Bit-line coupling and the worst data pattern

Conventions. An infinite row of parallel bit lines is read at the same moment, one cell per line. Each line has capacitance Cb to fixed potentials and capacitance Cc > 0 to each of its two nearest neighbours; coupling to farther lines is set to zero. Each cell is a capacitor Cs whose second plate sits at a fixed potential Vpl. Before the read, every line floats at the precharge potential Vp, and the cell on line i stores Vp + σ(i)u, where u > 0 and σ(i) is +1 or −1. The access transistors then connect the cells fully, and the lines settle before any sense amplifier fires.

The array is of the open bit-line type: the reference for each line lies in another array, which is not being read and stays at Vp. With v(i) the change of line i from Vp, the signal is σ(i)v(i). A positive signal has the correct polarity. The grounded load is T = Cs + Cb.

PROBLEM 1. From charge to an equation

Find the equation that fixes the settled values v(i).

Pause and predict: if all cells store the same value, will Cc appear in the answer?

Solution. Line i and its cell node together form an isolated conductor once connected, so their total charge is conserved.

Before: Cb Vp + Cs[Vp + σ(i)u − Vpl]. The coupling capacitors hold no charge, since all lines are at Vp.

After: Cb[Vp + v(i)] + Cs[Vp + v(i) − Vpl] + Cc[2v(i) − v(i−1) − v(i+1)].

Equating the two gives

T v(i) + Cc[2v(i) − v(i−1) − v(i+1)] = Cs u σ(i).   (1)

If every σ(i) = +1, the constant v = Cs u/T solves (1), because the bracket vanishes. Cc drops out: lines that move together put no charge on the capacitors between them.

PROBLEM 2. One cell acting alone

Let G(n) be the bounded response at distance n from a unit source:

(T + 2Cc)G(n) − Cc[G(n−1) + G(n+1)] = 1 for n = 0, and 0 otherwise.

Find G(n).

Pause and predict: does the disturbance alternate in sign from line to line, or keep one sign?

Solution. Try G(n) = G(0) r^|n|. Away from the source this requires

T + 2Cc = Cc(r + 1/r).

The two roots are positive and have product 1. With S = √[T(T + 4Cc)], the smaller one is

r = (T + 2Cc − S)/(2Cc), with 0 < r < 1.

At n = 0 the equation reads (T + 2Cc − 2Cc r)G(0) = 1. The parenthesis equals S, so

G(n) = r^|n| / S.   (2)

Every G(n) is positive: a rising line pulls all the others up with it.

The bounded solution is unique. The difference of two solutions obeys the source-free equation and has the form a rⁿ + b r⁻ⁿ for all n. Boundedness at n → −∞ forces a = 0, and at n → +∞ it forces b = 0.

Since the sum of G(n) converges, superposition gives the bounded solution of (1) for any data:

v(i) = Cs u Σ G(i−j) σ(j), summed over all j.   (3)

PROBLEM 3. The sum of all responses

Find Σ G(n) over all n.

Pause and predict: Problem 1 already contains the answer. Where?

Solution. Put all σ(j) = +1 in (3). The result is Cs u Σ G(n), and by uniqueness it must equal the constant solution Cs u/T. Hence

Σ G(n) = 1/T.   (4)

The share that comes from all lines other than the observed one is therefore 1/T − 1/S.

PROBLEM 4. The worst pattern

Line 0 stores σ(0) = +1. Which data on the other lines give the least signal, and how large is it?

Pause and predict: choose between the alternating pattern + − + − + and a single + among all −.

Solution. From (3),

v(0) = Cs u [G(0) + Σ′ G(n)σ(n)],

where Σ′ leaves out n = 0. Every G(n) is positive, so each term is least when σ(n) = −1. The worst pattern is the single + among all −. Using (2) and (4),

Vmin = Cs u [1/S − (1/T − 1/S)], that is

Vmin = Cs u { 2/√[T(T + 4Cc)] − 1/T }.   (5)

Reversing all data reverses all v(i), so a stored −1 among all +1 has the same signal.

Now test the alternating pattern. Its neighbours satisfy v(±1) = −v(0), and (1) gives Valt = Cs u/(T + 4Cc). With q = √[T/(T + 4Cc)],

Valt = (Cs u/T) q²,  Vmin = (Cs u/T)(2q − 1),

Valt − Vmin = (Cs u/T)(1 − q)² > 0.

The alternating pattern is milder because its second neighbours store + and help line 0.

PROBLEM 5. The loss and the point of failure

Express the signal lost to coupling, and find the Cc at which nothing is left.

Pause and predict: can the signal change sign, or does it merely shrink towards zero?

Solution. Without coupling the signal is V0 = Cs u/T. The worst-pattern loss is

V0 − Vmin = 2Cs u {1/T − 1/√[T(T + 4Cc)]}.   (6)

It grows with Cc. Setting Vmin = 0 in (5) gives

2T = √[T(T + 4Cc)], so 4T² = T² + 4TCc, and Cc = 3T/4.

Beyond this value Vmin is negative: the line moves the wrong way.

The worst-pattern curve crosses zero at Cc = 3T/4, while the curve for the alternating pattern falls but stays positive. Both signals are plotted against Cc/T as fractions of the uncoupled signal V0, and in this form they depend on no other parameter.

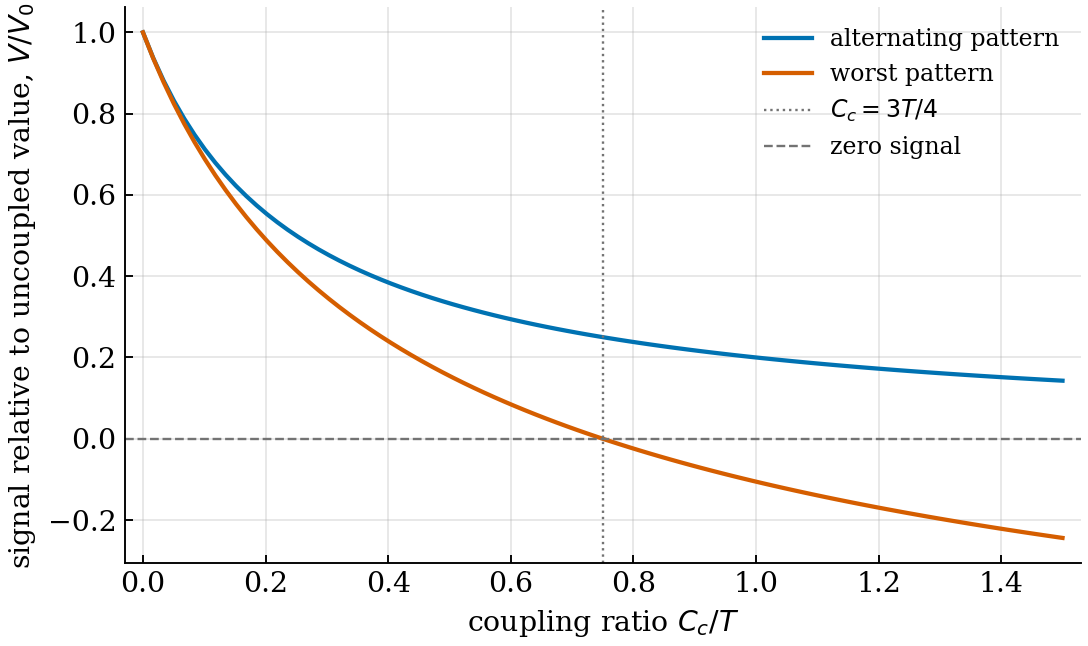

A check by direct addition: at Cc = 3T/4, S = 2T and r = 1/3. The other lines contribute with total weight 2(1/3 + 1/9 + …) = 1 relative to G(0), which cancels the line's own contribution.

PROBLEM 6. An array with air gaps

Model the space between neighbouring lines as a parallel-plate capacitor without fringe fields. The facing side walls have height 40 nm and length 100 µm, and their spacing is d = 20 nm. The solid dielectric has an assumed relative permittivity κ = 4. In the air-gap version, a central slab of width g = 12 nm, parallel to the side walls, is replaced by air of relative permittivity 1. The assumed capacitances Cs = 10 fF and Cb = 20 fF are the same in both versions, and u = 0.5 V.

(a) Find Cc with and without the gap.
(b) Find the least signal in each case.
(c) Find the smallest gap that keeps the least signal at 100 mV or more.

Pause and predict: does dividing Cc by some factor divide the signal loss by the same factor?

Solution (a). Let A be the facing area and Q the charge on one wall. The displacement Q/A is the same in solid and air, so the voltage across the space is

(Q/ε₀A)[(d − g)/κ + g].

Therefore

Cc = ε₀A / [(d − g)/κ + g].   (7)

For g = 0 this gives 7.08 fF; with the gap it gives 2.53 fF. The coupling falls by a factor of 2.80.

Solution (b). Here T = 30 fF, and the signal without coupling is V0 = 167 mV. Equations (5) and (6) give:

Solid dielectric: least signal 72.4 mV, loss 94.3 mV.
Air gap: least signal 122 mV, loss 45.1 mV.

The loss falls by a factor of 2.09, which is less than the factor for Cc. The reason is the square root in (6): the loss grows more slowly than in proportion to Cc. Both couplings lie below the failure value 3T/4 = 22.5 fF, so the polarity is correct in both versions.

Solution (c). Work backwards. Let ρ be the required signal divided by V0; here ρ = 0.600. Equation (5) becomes

2/√(1 + 4Cc/T) − 1 ≥ ρ,

which rearranges to

Cc ≤ T[1/(1 + ρ)² − 1/4].   (8)

The largest permitted coupling is Cmax = 4.22 fF. Solving (7) for the gap gives

g = (κε₀A/Cmax − d)/(κ − 1) = 4.53 nm.

In this model, an air gap at least this wide, within the spacing d, keeps every data pattern at or above the required signal.